Dear colleague,

A free layer between two identical barriers, with reference magnetisations pointing in opposite directions, feels two spin-transfer torques that add. One magnitude of current then reverses it either way, while its two end states have the same resistance. The derivation below starts from stated premises and ends with the currents of a model cell.

CONVENTIONS AND PREMISES

From bottom to top the stack is: bottom reference, barrier B, free layer, barrier T, top reference. The unit vectors of the magnetisations are p_B = +ẑ, p_T = −ẑ and m for the free layer, with ẑ pointing up along the stack normal. I write c = m·ẑ, so c = +1 is "up" and c = −1 is "down". The elementary charge e is positive. The current I, and the voltages V_B and V_T across the barriers, count as positive when electrons move upwards.

(a) Tunnelling is elastic and conserves spin, its rates follow Fermi's golden rule, and the current is linear in voltage. The orbital part of the matrix element is the same for every pair of spin states. The density of states has the same polarisation P at all four interfaces, with 0 < P < 1.

(b) The free layer absorbs the transverse part of the spin current, and its two spin populations share one electrochemical potential. Each barrier therefore acts as it would alone.

(c) The references do not move. The free layer is a single magnetic moment μm of fixed length, with the energy −½μB_k c² and Gilbert damping α. There is no field-like torque, no applied or stray field and no thermal agitation.

(d) The source holds I constant during the reversal.

STEP 1. CONDUCTANCE OF ONE BARRIER

Take one barrier with a reference along p, and let q = m·p. Label an electron state in the reference by σ = ±1, for a moment along ±p, and one in the free layer by s = ±1, for a moment along ±m. The densities of states are proportional to 1 + σP and 1 + sP. The squared overlap of the two spin states is (1 + σsq)/2. The golden rule multiplies these factors, so each channel has the conductance

G_σs = (G₀/4)(1 + σP)(1 + sP)(1 + σsq).   (1)

In the sum over σ and s, the terms odd in σ or in s cancel. What remains is

G(q) = G₀(1 + P²q).   (2)

Thus G₀ is the conductance when m is perpendicular to p.

STEP 2. TORQUE OF ONE BARRIER

Let a voltage V drive electrons from the reference into the free layer. Weighting the channel currents with σ gives the moment current that leaves the reference along p. Weighting them with s gives the one that enters the free layer along m:

J_R = V Σ σG_σs = G₀VP(1 + q),
J_F = V Σ sG_σs = G₀VP(1 + q).   (3)

The electrons leave with moments along ±p and arrive with moments along ±m. By conservation of angular momentum, the two magnetisations take up the difference:

A_R + A_F = (J_R p − J_F m)/e.   (4)

Here A_R and A_F are rates of transfer, counted in electron moments. Because the magnetisations have fixed length, A_R is perpendicular to p and A_F is perpendicular to m. Without a field-like torque, A_F lies in the plane of m and p, so A_F = a(p − qm) with some coefficient a. The scalar product of (4) with p removes A_R and leaves

a(1 − q²) = (J_R − qJ_F)/e = G₀VP(1 + q)(1 − q)/e.

Hence a = PG₀V/e for |q| < 1. At q = ±1 the vector p − qm vanishes, and the torque with it.

An electron whose moment points along a unit vector u carries the spin angular momentum −(ħ/2)u. The free layer carries −(μ/γ)m, where γ > 0 is the gyromagnetic ratio. The two minus signs cancel. Since p − qm = m×(p×m), the torque term is

(dm/dt)_torque = (γħ/2eμ) PG₀V m×(p×m).   (5)

Electrons arriving from the reference turn m towards p. If the voltage is reversed, J_R and J_F both change sign, and (5) holds with negative V: electrons leaving for the reference turn m away from p.

STEP 3. THE SAME TORQUE AT CONSTANT CURRENT

By (2), a current I needs the voltage V = I/[G₀(1 + P²q)]. Inserting this in (5) replaces PG₀V by Iη, with the efficiency

η(q) = P/(1 + P²q).   (6)

For the parallel state η = P/(1 + P²), and for the antiparallel state η = P/(1 − P²). These are the coefficients that govern a small tilt away from each collinear state.

STEP 4. ADDING THE TWO BARRIERS

For I > 0, electrons cross barrier B from the reference into the free layer. Here p = +ẑ and q = c, so the torque term is proportional to

+I · P/(1 + P²c) · m×(ẑ×m).

The same electrons then cross barrier T from the free layer into the reference, which gives (5) a negative sign. Here p = −ẑ and q = −c, which gives a second negative sign. The contribution is

+I · P/(1 − P²c) · m×(ẑ×m).

Both torques turn m towards +ẑ. Charge conservation makes I the same in both barriers, so the efficiencies add:

η₂(c) = P/(1 + P²c) + P/(1 − P²c)
= P[(1 − P²c) + (1 + P²c)]/(1 − P⁴c²)
= 2P/(1 − P⁴c²).   (7)

At either end state c² = 1, and

η₂(±1) = P/(1 + P²) + P/(1 − P²) = 2P/(1 − P⁴).   (8)

When m is up, barrier B is parallel and barrier T antiparallel. When m is down, they exchange roles. The sum is the same in both cases.

STEP 5. RESISTANCE

The barriers are in series, so

R₂(c) = 1/[G₀(1 + P²c)] + 1/[G₀(1 − P²c)] = 2/[G₀(1 − P⁴c²)].   (9)

Since R₂(+1) = R₂(−1), the magnetoresistance between the end states is zero. The cancellation concerns the end states: at c = 0 the resistance is 2/G₀, smaller than its end value by the fraction P⁴.

STEP 6. EQUATION OF MOTION

The energy in premise (c) gives the effective field B_k c ẑ. With precession, damping and torque,

dm/dt = −γB_k c m×ẑ + α m×dm/dt + b m×(ẑ×m),
b = (γħ/2eμ) I η₂(c).   (10)

Call the first and last terms on the right together N, so that dm/dt = N + α m×dm/dt. Take the vector product of m with this equation. Since m is perpendicular to dm/dt, m×(m×dm/dt) = −dm/dt, and therefore

m×dm/dt = m×N − α dm/dt.

Substituting this back gives

(1 + α²) dm/dt = N + α m×N.   (11)

Now take the z component. The vector m×ẑ has none, and m×(ẑ×m) = ẑ − cm has the component 1 − c². In m×N, the precession term becomes γB_k c(ẑ − cm), and the torque term becomes b m×ẑ. Hence

(1 + α²) dc/dt = (1 − c²)(b + αγB_k c).   (12)

The azimuth has dropped out. Define the current scale

I₀ = 2eαμB_k/ħ = 4eαE_b/ħ,   E_b = ½μB_k,   (13)

where E_b is the energy barrier between c = ±1 and c = 0. Then b = αγB_k(I/I₀)η₂(c), and (12) becomes

dc/dt = [αγB_k/(1 + α²)] (1 − c²)[(I/I₀)η₂(c) + c].   (14)

Because η₂(−c) = η₂(c), equation (14) keeps its form when c and I both change sign. Every upward reversal at +I therefore has a mirror-image downward reversal at −I, with the same duration for the same initial tilt. The symmetry covers the whole path of c as well as the threshold.

STEP 7. CRITICAL CURRENT

Start near c = −1 with I > 0. A small tilt grows if the last bracket in (14) is positive there, that is, if (I/I₀)η₂(−1) > 1. With (8), the critical current is

I_c = I₀(1 − P⁴)/(2P) = (2eαE_b/ħ)(1 − P⁴)/P.   (15)

Near c = +1 with I < 0, the same argument gives the same magnitude.

For complete reversal the bracket has to stay positive along the path. It is positive for c ≥ 0. For c < 0, put x = −c. The requirement is

I/I₀ > x(1 − P⁴x²)/(2P) for 0 < x < 1.   (16)

The derivative of x(1 − P⁴x²) is 1 − 3P⁴x². If P⁴ ≤ 1/3, the function rises up to x = 1, where (16) reproduces I_c. Any I > I_c then carries m from a slightly tilted down state to the up state.

If P⁴ > 1/3, the maximum lies at x = 1/(√3 P²), inside the interval, and complete reversal from a small tilt needs

I > I₀/(3√3 P³).   (17)

Between I_c and this value, c settles at a zero of the bracket and m keeps precessing at a fixed angle. The mirror symmetry makes this second threshold equal for both directions too.

STEP 8. COMPARISON WITH ONE BARRIER

Remove barrier T and its reference. Equation (14) then holds with η(c) from (6) in place of η₂(c), and the instability thresholds are

I_AP→P = I₀(1 − P²)/P,   I_P→AP = I₀(1 + P²)/P.   (18)

Their ratio is (1 + P²)/(1 − P²), so the two directions differ. For AP→P, complete reversal requires I/I₀ to exceed x(1 − P²x)/P along the path. This function rises up to x = 1 if P² ≤ 1/2, and the threshold in (18) then suffices. For P→AP the corresponding function x(1 + P²x)/P rises for every P.

Since the efficiencies add, the reciprocals of the thresholds add:

1/I_c = 1/I_AP→P + 1/I_P→AP.   (19)

Hence I_c is smaller than either single-barrier threshold.

The voltage tells a different story. By (5), the two torques together are proportional to PG₀(V_B + V_T), which is PG₀ times the total voltage. A single barrier at that voltage gives the same torque. The threshold voltage is

V_c = I_c R₂(±1) = I₀/(PG₀),   (20)

and (18) with (2) gives this same value for both directions of the single barrier. The second barrier lowers the threshold current and leaves the threshold voltage unchanged.

STEP 9. RECOVERING A READ SIGNAL

The efficiency (6) does not contain G₀. Let the barriers now have different resistances r_B and r_T at c = 0, with the same P at all interfaces. Equations (7), (14) and (15) remain as they are, so the critical currents stay equal. The end resistances separate:

R(−1) − R(+1) = r_B[1/(1 − P²) − 1/(1 + P²)] + r_T[1/(1 + P²) − 1/(1 − P²)]
= (r_B − r_T) · 2P²/(1 − P⁴).   (21)

With the same P at all interfaces, switching at constant current is therefore symmetric whatever the barrier resistances, while the magnetoresistance between the end states cancels only if r_B = r_T. The threshold voltages I_c R(±1) differ once r_B and r_T differ.

NUMERICAL ILLUSTRATION

Take a model of a perpendicular CoFeB cell between two Co/Pt-based reference stacks. The stacks enter through their fixed directions and through P. The free layer is a disc of diameter 40 nm and thickness 1.5 nm at 300 K. The temperature serves to express the energy barrier in units of k_BT.

The assumed parameters are:
saturation magnetisation: 1.0 × 10⁶ A/m
anisotropy field B_k: 0.25 T
damping α: 0.01
polarisation P: 0.6
resistance 1/G₀ of each barrier at c = 0: 4000 Ω
gyromagnetic ratio: γ = 2μ_B/ħ, with μ_B the Bohr magneton
initial tilt from the axis: 0.1 rad

All results below belong to this model.

The energy barrier is E_b = 56.9 k_BT, and (13) gives I₀ = 14.3 µA. Here P⁴ = 0.130 is below 1/3 and P² = 0.360 is below 1/2, so the instability thresholds are also the thresholds for complete reversal.

Double-reference junction, either direction: 10.4 µA
Single barrier, AP→P: 15.3 µA
Single barrier, P→AP: 32.5 µA
Threshold voltage, all four cases: 0.0955 V

Now apply a write current of magnitude 20 µA, with the sign chosen for the wanted direction. It exceeds the threshold of the double-reference junction in both directions. In the single-barrier cell it reverses the antiparallel state, but a parallel state with the stated tilt relaxes back to the axis.

The threshold current is plotted against the polarisation P for the double-reference junction and for both directions of the single barrier, with I₀ held at 14.3 µA. As P grows, the two single-barrier thresholds move apart, while the double-reference junction keeps one threshold for both directions, below either of them. At the model's P = 0.6, the write current of 20 µA lies between the two single-barrier curves.

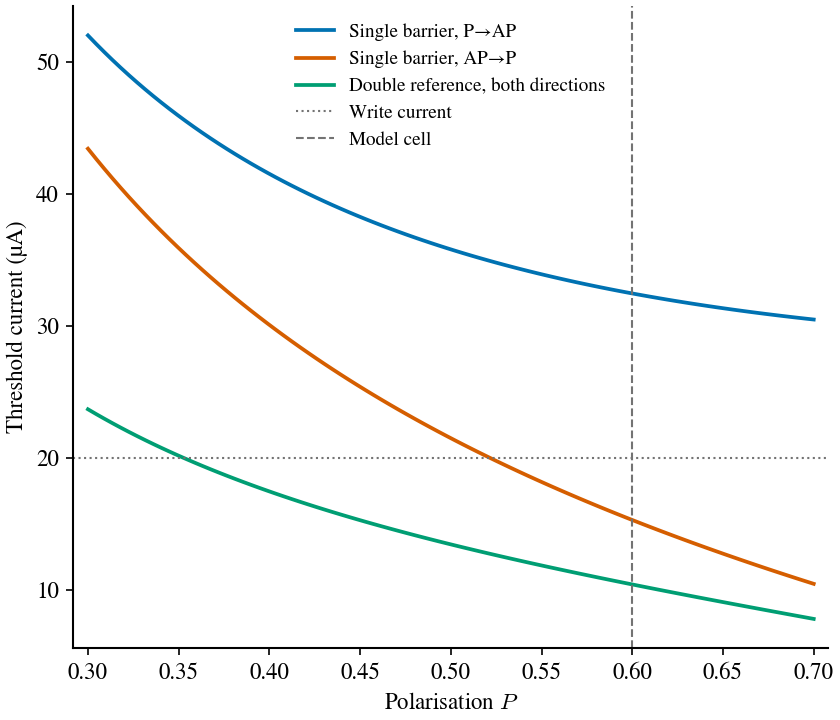

For the double-reference junction, integrating (14) from the initial tilt to c = 0 gives

t = [(1 + α²)/(αγB_k)] ∫ dc / {(1 − c²)[(I/I₀)η₂(c) + c]} = 6.54 ns,

and the mirror-image reversal takes the same time.

With identical barriers, both end states have the resistance 9190 Ω. If the bottom barrier is given an assumed resistance r_B = 8000 Ω at c = 0 and the top barrier is left as it was, the end resistances become 1.21 × 10⁴ Ω for m up and 1.54 × 10⁴ Ω for m down. The read signal, (R(−1) − R(+1))/R(+1), is then 27.3 %, and the critical current is still 10.4 µA in both directions.